# Appendix A. Adiabatic pressure droop of an adsorbed-gas source

## A.1 Premises and conventions

A rigid vessel holds an adsorbent bed from which gas is withdrawn. The loading $q$ is the amount adsorbed per unit mass of adsorbent. The Helmholtz energy $f$, the internal energy $u$ and the heat capacity $C=(\partial u/\partial T)_q>0$ refer to the same mass and include the adsorbed molecules. Withdrawal means $dq<0$. The droop is the slope $d\ln P/dq$, the fractional loss of pressure per unit of loading removed. The results hold under four premises:

1. The gas is a single ideal species that adsorbs reversibly, without reaction.
2. The bed has a uniform temperature $T$ and is in equilibrium with the gas at pressure $P$.
3. The gas in the voids is assigned no share of the stored matter or energy.
4. During withdrawal no heat reaches the bed, from the vessel wall or elsewhere, and the gas leaves at the temperature and pressure of the bed.

## A.2 The general statement

Let $\mu_g$, $h_g$ and $s_g$ be the chemical potential, molar enthalpy and molar entropy of the gas, and $R$ the gas constant. The isosteric heat is defined by

$$q_{st}=RT^2\left(\frac{\partial\ln P}{\partial T}\right)_q. \tag{A1}$$

Equilibrium requires that $\mu=(\partial f/\partial q)_T$ equal $\mu_g(T,P)$. Differentiating this condition at fixed loading gives $(\partial\mu/\partial T)_q=-s_g+q_{st}/T$. From $u=f-T(\partial f/\partial T)_q$ and $h_g=\mu_g+Ts_g$ it follows that

$$\left(\frac{\partial u}{\partial q}\right)_T=\mu-T\left(\frac{\partial\mu}{\partial T}\right)_q=h_g-q_{st}. \tag{A2}$$

Without heat supply, the energy of the bed changes by the enthalpy that the gas carries away:

$$du=h_g\,dq. \tag{A3}$$

Equations (A2) and (A3) combine to $C\,dT=q_{st}\,dq$. Inserting this and Eq. (A1) into the total differential of $\ln P(T,q)$ yields

$$\frac{d\ln P}{dq}=\left(\frac{\partial\ln P}{\partial q}\right)_T+\frac{q_{st}^2}{RT^2C}. \tag{A4}$$

The first term on the right is the isothermal term and the second is the thermal term. The isosteric heat enters the latter twice: once in the temperature change per unit loading, and once in the response of the pressure to temperature. Because $C>0$, the thermal term is positive for any nonzero $q_{st}$. The adiabatic droop therefore exceeds the isothermal droop at the same state $(T,q)$. For $q_{st}>0$ the excess is due to cooling of the bed.

## A.3 A bed of two-state sites

The model has one kind of site, which is either empty or holds one molecule. The sites are independent, their amount per unit mass is $q_m$, and the coverage is $\theta=q/q_m$. The bare adsorbent has a constant heat capacity $C_s$. The gas has a constant molar heat capacity $c$ at constant pressure, and a bound molecule is assigned the same heat capacity. The molar energy of a bound molecule lies a constant $E>0$ below the molar enthalpy of the gas.

With the starting temperature $T_0$ as reference, these choices and the mixing entropy of empty and filled sites give

$$f=(C_s+cq)\,T\left(1-\ln\frac{T}{T_0}\right)-Eq+RTq_m\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right],$$

$$\mu_g=cT\left(1-\ln\frac{T}{T_0}\right)+RT\ln\frac{P}{P_*}.$$

The constant $P_*$ fixes the entropy of the gas relative to that of a bound molecule. The corresponding energy and enthalpy are

$$u=(C_s+cq)\,T-Eq,\qquad h_g=cT. \tag{A5}$$

Setting $(\partial f/\partial q)_T=\mu_g$ gives the Langmuir isotherm

$$P=P_{1/2}\,\frac{q}{q_m-q}\,\exp\left[-\frac{E}{R}\left(\frac1T-\frac1{T_0}\right)\right], \tag{A6}$$

where $P_{1/2}=P_*e^{-E/RT_0}$ is the pressure at which half the sites are filled at $T_0$.

The adiabatic path follows from the energy balance, without use of Eq. (A4). Substituting Eq. (A5) into Eq. (A3) gives

$$(C_s+cq)\,dT+(cT-E)\,dq=cT\,dq.$$

The terms in $cT$ cancel and the variables separate. Starting from $(T_0,q_0)$,

$$T(q)=T_0+\frac{E}{c}\ln\frac{C_s+cq}{C_s+cq_0}. \tag{A7}$$

With $P_0$ the starting pressure, the pressure along this path is

$$\frac{P(q)}{P_0}=\frac{q\,(q_m-q_0)}{q_0\,(q_m-q)}\,\exp\left[-\frac{E}{R}\left(\frac1{T(q)}-\frac1{T_0}\right)\right]. \tag{A8}$$

Equations (A7) and (A8) solve the model for $0<q\le q_0$, provided that $T(q)>0$. The prefactor in Eq. (A8) is the pressure ratio of a bed held at $T_0$. For $q<q_0$, Eq. (A7) gives $T<T_0$, so the exponential is less than 1. After any finite withdrawal the adiabatic pressure thus lies below the isothermal pressure at the same loading.

## A.4 Comparison with the general statement

Differentiating the logarithm of Eq. (A8), with $dT/dq=E/(C_s+cq)$ from Eq. (A7), gives

$$\frac{d\ln P}{dq}=\frac{q_m}{q\,(q_m-q)}+\frac{E^2}{RT^2\,(C_s+cq)}. \tag{A9}$$

The ingredients of Eq. (A4) follow separately from Eqs. (A1), (A5) and (A6):

$$\left(\frac{\partial\ln P}{\partial q}\right)_T=\frac{q_m}{q\,(q_m-q)},\qquad q_{st}=E,\qquad C=C_s+cq.$$

Equations (A4) and (A9) therefore agree term by term at every loading. The heat capacity that appears is that of the loaded bed; putting $C_s$ in its place would overstate the thermal term by the factor $1+cq/C_s$.

The ratio of the thermal to the isothermal term is

$$\Lambda=\frac{q_m\,\theta(1-\theta)\,E^2}{RT^2C}, \tag{A10}$$

so the adiabatic droop is $1+\Lambda$ times the isothermal droop at the same state. As the bed empties, $T$ and $C$ both fall and the thermal term grows. If $T(0)>0$, this term tends to a finite limit, whereas the isothermal term diverges as $1/q$. Hence $\Lambda\to0$ as $q\to0$.

## A.5 A boron trifluoride source near its end pressure

Consider a BF₃ source at $T_0=$ 295 K whose pressure has fallen to $P_0=$ 6 kPa. Delivery stops at an end pressure $P_e=$ 1.5 kPa. The bed contains 2 kg of adsorbent, and the molecular mass is 67.81 amu. The following parameters are assumed, so the results describe the model and no particular adsorbent:

- site capacity $q_m=$ 5 mol/kg;
- half-filling pressure $P_{1/2}=$ 30 kPa;
- isosteric heat $E=$ 30 kJ/mol;
- heat capacities $C_s=$ 800 J/(kg K) and $c=$ 50 J/(mol K).

Equation (A6) gives a starting loading $q_0=$ 0.833 mol/kg, at which $C=$ 842 J/(kg K). Equation (A7) gives $T(0)=$ 264.5 K, so the solution holds down to zero loading. Since the slope (A9) is positive and $P\to0$ as $q\to0$, the condition $P(q_e)=P_e$ has a single root, $q_e=$ 0.431 mol/kg.

The table follows the path from $q_0$ to $q_e$ in three equal steps. Its last four columns are in kg/mol. The sum is the prediction of Eq. (A4), and the direct slope is a central difference of the logarithm of Eq. (A8).

| $q$ (mol/kg) | $T$ (K) | $P$, adiabatic (kPa) | $P$ at $T_0$ (kPa) | Isothermal term | Thermal term | Sum | Direct slope |
|---|---|---|---|---|---|---|---|
| 0.833 | 295.0 | 6.00 | 6.00 | 1.440 | 1.478 | 2.918 | 2.918 |
| 0.699 | 290.2 | 3.98 | 4.88 | 1.663 | 1.539 | 3.202 | 3.202 |
| 0.565 | 285.4 | 2.53 | 3.82 | 1.996 | 1.605 | 3.601 | 3.601 |
| 0.431 | 280.5 | 1.50 | 2.83 | 2.541 | 1.675 | 4.216 | 4.216 |

The ratio $\Lambda$ is 1.03 at the start and 0.659 at the end pressure. Integrated from $q_e$ to $q_0$, the isothermal term contributes 0.753 and the thermal term 0.634 to the total $\ln(P_0/P_e)=$ 1.386.

A bed held at $T_0$ would reach the end pressure at the loading $q_mP_e/(P_{1/2}+P_e)=$ 0.238 mol/kg, having delivered 80.7 g of BF₃. The adiabatic bed cools by 14.5 K and reaches the end pressure after delivering 54.6 g, or 67.7 % of the isothermal amount. The remaining 26.1 g of that amount is still adsorbed.

If the valve is then closed and the bed is warmed back to $T_0$, the loading stays at $q_e$ by premise 3. By Eq. (A6) the pressure recovers to

$$P_r=P_e\exp\left[\frac{E}{R}\left(\frac1{T(q_e)}-\frac1{T_0}\right)\right], \tag{A11}$$

which is 2.83 kPa. The exponent equals the integral of the thermal term from $q_e$ to $q_0$. Rewarming thus restores the part of the fall in $\ln P$ that cooling caused, and because $P_r>P_e$ the source can deliver gas again.

The plot below shows the pressure against the loading for the adiabatic bed and for a bed held at $T_0=$ 295 K, both starting from $P_0=$ 6 kPa with the parameters assumed above. Withdrawal runs from right to left: the adiabatic curve reaches $P_e=$ 1.5 kPa already at $q_e=$ 0.431 mol/kg, the isothermal curve only at 0.238 mol/kg. Rewarming with the valve closed moves the state up the vertical line at $q_e$, from the adiabatic curve to the isothermal one, which it meets at $P_r=$ 2.83 kPa.

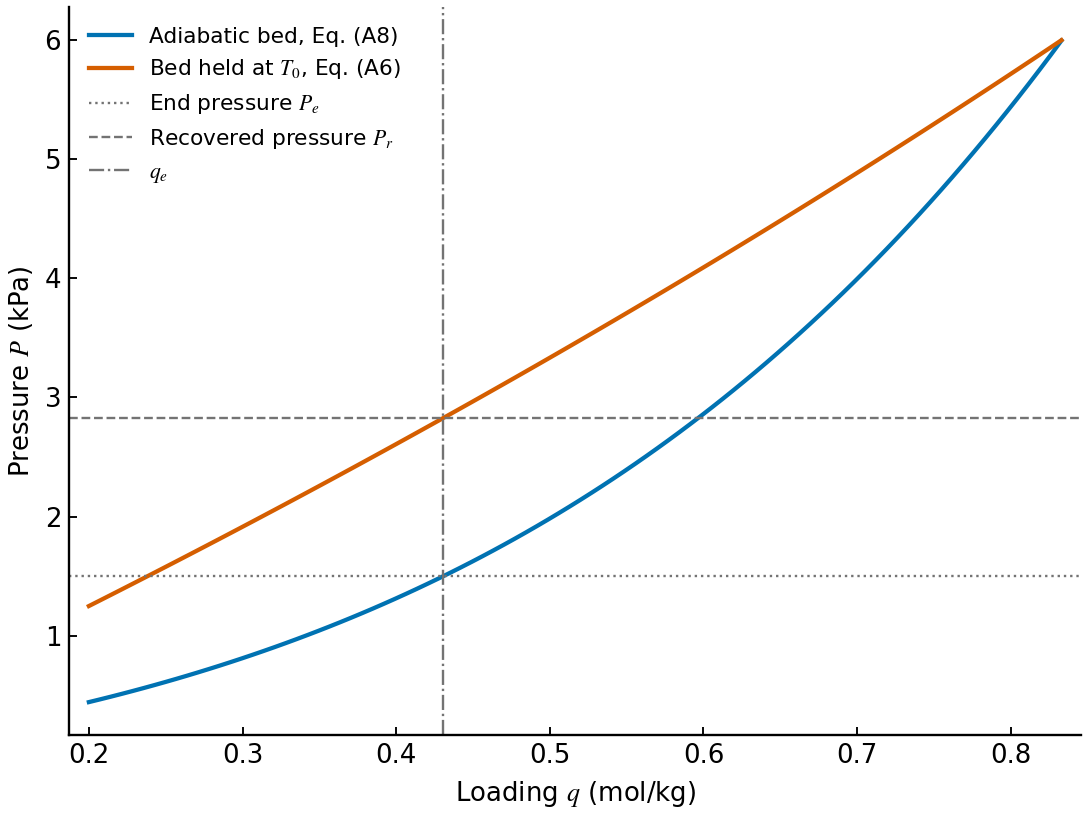

